# How do I get a Si–H bond energy from a hydrogen desorption barrier?

**Question.** I have made-up, rounded data for a model silicon surface covered with dimers.

- H₂ leaves a doubly occupied dimer over a barrier $E_{\rm des}=$ 2.5 ± 0.1 eV.
- At 600 K, hydrogen is equilibrated among the dimers. A sample contains $n_0=$ 462 bare, $n_1=$ 96 singly occupied and $n_2=$ 442 doubly occupied dimers.

I assume an adsorption barrier $E_{\rm ads}=$ 0.6 ± 0.2 eV and a fixed H–H bond energy $D_{\rm HH}=$ 4.5 eV. What are the Si–H bond energy $D$ and the dimer π-bond energy $E_\pi$, and how uncertain are they?

**Answer.** Let $D$ be the energy needed to remove an H atom and leave an isolated dangling bond, with the same value at either site. All energies are ground-state differences including zero-point energy, and ± denotes one standard deviation.

### The energy cycle

Removing both H atoms costs $2D$. Pairing the two dangling bonds returns $E_\pi$, and forming H₂ returns $D_{\rm HH}$:

$$Q=2D-D_{\rm HH}-E_\pi .$$

Desorption and adsorption follow the same path in opposite directions, so they share its highest point. Measuring that point from either end gives

$$E_{\rm des}=Q+E_{\rm ads}.$$

The path includes the separated bare dimer and H₂, so its highest point cannot lie below them. Hence $E_{\rm ads}\ge0$ and **$E_{\rm des}\ge Q$**.

### The π-bond energy from the counts

Take independent dimers, neutral dangling bonds and vibrational factors that cancel in the ratio below. A singly occupied dimer has two sites for H and two spin states, hence weight 4; the other two kinds are taken as singlets with weight 1. With $\lambda$ the activity of H and $\beta=1/k_BT$, the populations are in the ratio

$$n_0:n_1:n_2=e^{\beta E_\pi}:4\lambda e^{\beta D}:\lambda^2e^{2\beta D}.$$

Both $\lambda$ and $D$ cancel in $n_1^2/(n_0n_2)=16e^{-\beta E_\pi}$, so

$$E_\pi=k_BT\ln\frac{16\,n_0n_2}{n_1^2}.$$

For independently sampled dimers, the counts have covariances $n_i\delta_{ij}-n_in_j/N$, where $N=n_0+n_1+n_2$ and the observed counts estimate the means. The logarithm has relative-error coefficients $(1,-2,1)$. These sum to zero, so the $1/N$ term drops out. To first order, with $T$ taken as exact,

$$\sigma_\pi=k_BT\sqrt{\frac1{n_0}+\frac4{n_1}+\frac1{n_2}}.$$

The data give **$E_\pi=$ 0.304 ± 0.011 eV**.

Singly occupied dimers become rarer at every partial coverage as the π bond gets stronger. The curves give their equilibrium fraction at 600 K against the fraction $\theta$ of sites occupied by H, for $E_\pi=0$, 0.1 eV and the value from the counts. The sample lies on the last curve by construction, far below the curve without a π bond.

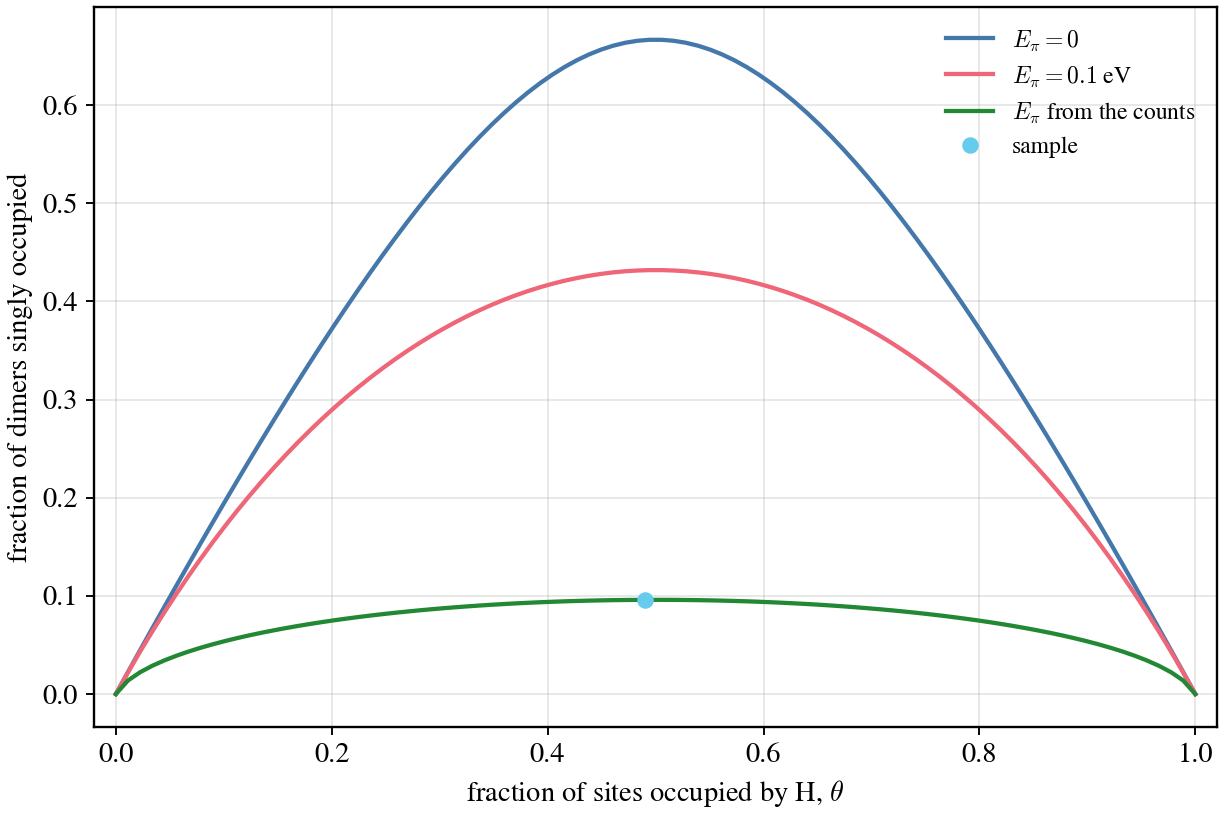

### The Si–H bond energy

Solving the cycle for $D$ gives

$$D=\tfrac12\left(E_{\rm des}-E_{\rm ads}+D_{\rm HH}+E_\pi\right).$$

With independent errors in the two barriers and $E_\pi$,

$$\sigma_D=\tfrac12\sqrt{\sigma_{\rm des}^2+\sigma_{\rm ads}^2+\sigma_\pi^2}.$$

Thus $Q=$ 1.90 eV and **$D=$ 3.35 ± 0.11 eV** for this model. The assumed adsorption barrier supplies 80% of the variance of $D$. An error $\delta$ in the fixed $D_{\rm HH}$ would shift $D$ by $\delta/2$.

### Without the assumed adsorption barrier

The condition $E_{\rm ads}\ge0$ turns the lower bound on desorption into an upper bound on the bond energy:

$$D\le\tfrac12\left(E_{\rm des}+D_{\rm HH}+E_\pi\right).$$

The right-hand side is 3.65 ± 0.05 eV. It still depends on the assumed $D_{\rm HH}$, but no longer on a value for $E_{\rm ads}$.